A temperature ramp against depletion: germanium from GeH4

1. Model and conventions

Geometry. Horizontal reactor with a heated floor, x measured from its leading edge. The other walls do not react.

Reaction. GeH4 → Ge + 2 H2 at the floor, first order in GeH4. No reaction in the gas.

Flow. Steady plug flow at constant pressure P, no axial diffusion. GeH4 is so dilute that the total molar flow per width F is taken as constant.

Concentration. With mole fraction y, define C = yP/(R T0), where T0 is the floor temperature at x = 0. This C is referred to T0, so it changes by consumption and not by thermal expansion.

Effective flow per width. Q = F R T0/P. Then QC = Fy is the molar flow of GeH4 per width, and Q is constant.

Surface reaction. Rate constant k = A exp(−Ea/(RT)), referred to the same C. T is the absolute floor temperature, Ea a molar energy, R the gas constant, ln the natural logarithm. A subscript 0 marks a value at x = 0.

Transport to the floor. Coefficient h, taken as independent of T and x. With concentration Cs at the surface, the flux is

J = h(C − Cs) = k Cs.

Eliminating Cs gives

J = KC, 1/K = 1/k + 1/h.   (1)

The limit h → ∞ is the pure wall reaction, K = k. At constant film density the growth rate is proportional to J.

Balance along the floor:

Q dC/dx = −KC.   (2)

Numbers for the model reactor:
- T0 = 620 K, floor length L = 0.6 m, Q = 0.004 m²/s
- assumed: Ea = 150 kJ/mol, k0 = 0.002 m/s, h = 0.2 m/s

All results below are those of this model. The group k0L/Q is 0.300.

Task: find T(x) that makes J the same at every x.

2. An attempt that is WRONG

The answer of this section is false. One line carries the fault.

(W1) At T0 the ratio k0/h is 0.0100, so put K = k.

(W2) Uniform J = k0C0 in the balance gives C = C0(1 − k0x/Q), hence k = k0/(1 − k0x/Q).

(W3) The Arrhenius law turns this into 1/T = 1/T0 + (R/E) ln(1 − k0x/Q), with E the activation energy.

(W4) For E, take two trial runs with the floor at uniform temperature, T1 = 760 K and T2 = 800 K. Growth is read at x = 0 with the same feed. The model gives a growth ratio of 1.29. Therefore

E = R ln(J2/J1)/(1/T1 − 1/T2) = 31.8 kJ/mol.

(W5) At x = L the ramp reaches 658.1 K, a rise of 38.1 K.

Wrong answer: heat the outlet end by 38.1 K.

3. The symptom

Three checks, in order of effort.

a) Split the trial interval at its midpoint, 780 K. The lower half gives E = 38.8 kJ/mol, the upper half 24.3 kJ/mol. A single Arrhenius process would give the same value twice.

b) Extrapolate from T1 down to T0 with the E of (W4). The prediction is K = 0.0437 m/s. The model has K0 = 0.00198 m/s at T0. The prediction is too large by a factor of 22.1.

c) Grow a film on the ramp of (W5). The flux at the outlet is 2.51 times the flux at the inlet. The ramp was meant to make this ratio 1.

Check c) also shows the direction of the fault: the film is thick downstream, so the floor is too hot there.

4. The faulty line

It is (W4). The ramp must raise the surface rate constant k, so E has to describe k. The trial runs measured K.

Differentiate (1) at constant h:

E_app = −R d(ln K)/d(1/T) = Ea h/(h + k).   (3)

In the trial runs k/h is 2.13 at T1 and 6.97 at T2. Both exceed 1: transport is the larger resistance, and E_app lies below Ea/2 throughout the interval. The number in (W4) is an average of E_app over 1/T in that interval. It mixes the surface reaction with a transport step that has no activation energy in this model.

At T0, by contrast, (3) gives E_app = 149 kJ/mol, close to Ea because k0/h is small.

The Arrhenius line through the two trial runs lies far above K at T0, whereas k almost coincides with K there. All three are plotted on a logarithmic scale against 1000 K/T, with Ea = 150 kJ/mol, k0 = 0.002 m/s and h = 0.2 m/s held fixed. Towards higher temperature K bends away from k and levels off below h, and the trial runs lie on this flattened part.

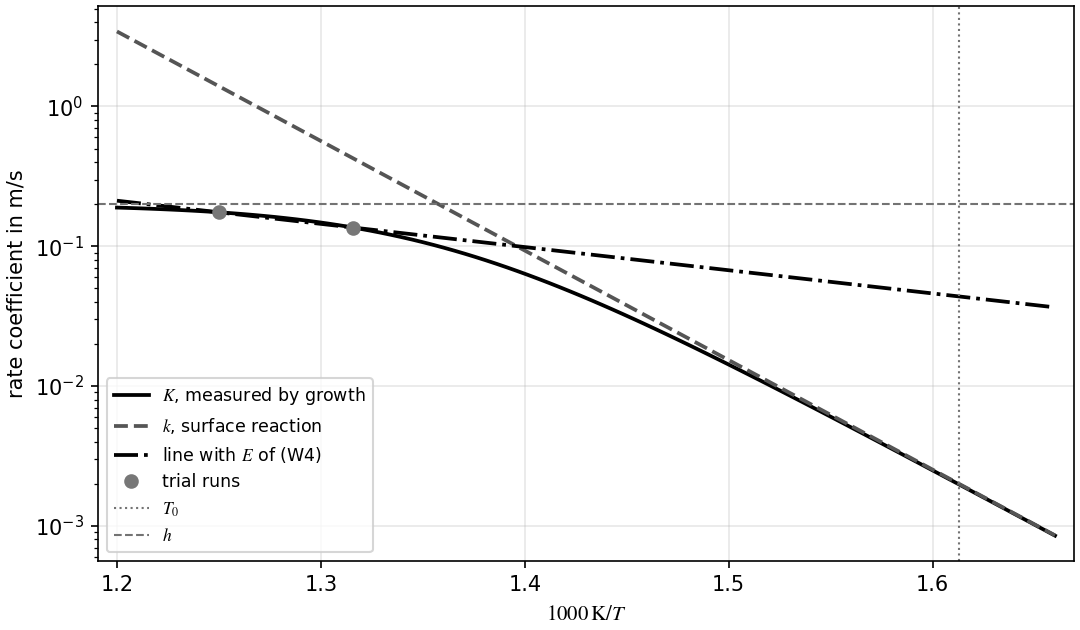

Line (W1) does no harm to the ramp. The next section keeps h and arrives at the same T(x).

5. The mended derivation

Step 1. Demand J = K0C0 at every x. The balance (2) becomes Q dC/dx = −K0C0, so

C = C0(1 − K0x/Q).

Step 2. From J = KC,

K = K0/(1 − K0x/Q), or 1/K = 1/K0 − x/Q.

Step 3. Subtract 1/h on both sides. By (1),

1/k = 1/k0 − x/Q, or k = k0/(1 − k0x/Q).   (4)

The transport coefficient has dropped out.

Step 4. The Arrhenius law gives k/k0 = exp[−(Ea/R)(1/T − 1/T0)]. Take the logarithm of (4):

−(Ea/R)(1/T − 1/T0) = −ln(1 − k0x/Q).

Result:

1/T(x) = 1/T0 + (R/Ea) ln(1 − k0x/Q).   (5)

Here Ea is the activation energy of the surface rate constant k.

Sign. The logarithm is negative for x > 0, so 1/T falls and T rises downstream. The hotter floor offsets the thinner gas.

Range. T must be finite and positive, so the right side of (5) must be positive:

1 − k0x/Q > exp(−Ea/(RT0)).

This is the condition k < A. It is stricter than k0x < Q. For the model reactor the right side is 2.31 × 10⁻¹³.

Slope. Differentiating (5),

dT/dx = (RT²/Ea) k0/(Q − k0x).   (6)

At the inlet this is 10.7 K/m. At given T and x the slope is proportional to 1/Ea, so an energy that is too small gives a ramp that is too steep.

Outlet. With Ea = 150 kJ/mol, T(L) = 627.7 K, a rise of 7.7 K.

6. Size of the error

Let ξ = k0x/Q and r = Ea/E, with E the energy put into the ramp. For (W4), r = 4.72.

On the wrong ramp the true rate constant follows from Ea:

k = k0(1 − ξ)^(−r).   (7)

At the outlet (7) gives k/k0 = 5.39. Equation (4) asks for 1.43.

Insert (7) in (1) and integrate (2):

J/J0 = (K/K0) exp[−∫₀^ξ (K/k0) dξ′].   (8)

Values along the floor, with h kept:

x in m | T from (5) in K | T on wrong ramp in K | J/J0 on wrong ramp
0 | 620 | 620 | 1
0.200 | 622.3 | 630.8 | 1.44
0.400 | 624.8 | 643.3 | 2.00
0.6 | 627.7 | 658.1 | 2.51

On the ramp (5), J/J0 = 1 in every row.

Temperature error at the outlet: 30.4 K. The wrong rise is 4.95 times the right one.

Growth error at the outlet: 151 percent too high.

Mean growth. The total deposit equals the GeH4 lost from the gas, so the mean of J/J0 is [1 − C(L)/C0]/(K0L/Q) = 1.73.

Comparison with no ramp. At uniform T0, J/J0 = exp(−K0x/Q), which is 0.743 at the outlet, or 25.7 percent too low. The wrong ramp leaves a larger outlet error than no ramp at all.

Closed form for h → ∞. Then K = k, and the integral in (8) is elementary for r ≠ 1:

J/J0 = (1 − ξ)^(−r) exp{−[(1 − ξ)^(1−r) − 1]/(r − 1)}.   (9)

At the outlet (9) gives 2.56, against 2.51 with h kept. As r → 1 the exponential tends to 1 − ξ, and J/J0 tends to 1.

7. Two ways to a usable energy

First way: measure near T0. Trial runs at 610 K and 630 K give E = 148 kJ/mol in the model. A ramp built on this value leaves J/J0 = 1.003 at the outlet.

Second way: keep the hot runs and remove the transport resistance. If h is known, form 1/k = 1/K − 1/h at T1 and at T2, then take the Arrhenius slope of k. The model data return 150 kJ/mol, which is Ea.

8. Problems

Problem 1. The floor heater allows a rise of 5 K between inlet and outlet. How long may the floor be with uniform growth?

Solution. Solve (5) for x with T = T0 + ΔT:

x = (Q/k0){1 − exp[−(Ea/R)(1/T0 − 1/(T0 + ΔT))]} = 0.415 m.

Problem 2. Take h → ∞. By how much may E fall below Ea if the outlet ratio J/J0 is to stay at or below 1.01?

Solution. Let u = −ln(1 − k0L/Q) and expand the logarithm of (9) to first order in r − 1:

ln(J/J0) ≈ (r − 1)(u − u²/2).

Here u = 0.357. Setting the left side to ln 1.01 gives r − 1 = 0.0340. The energy may be too low by 4.93 kJ/mol. Back in (9), this r gives J/J0 = 1.0100.

The energy of (W4) is too low by 118 kJ/mol.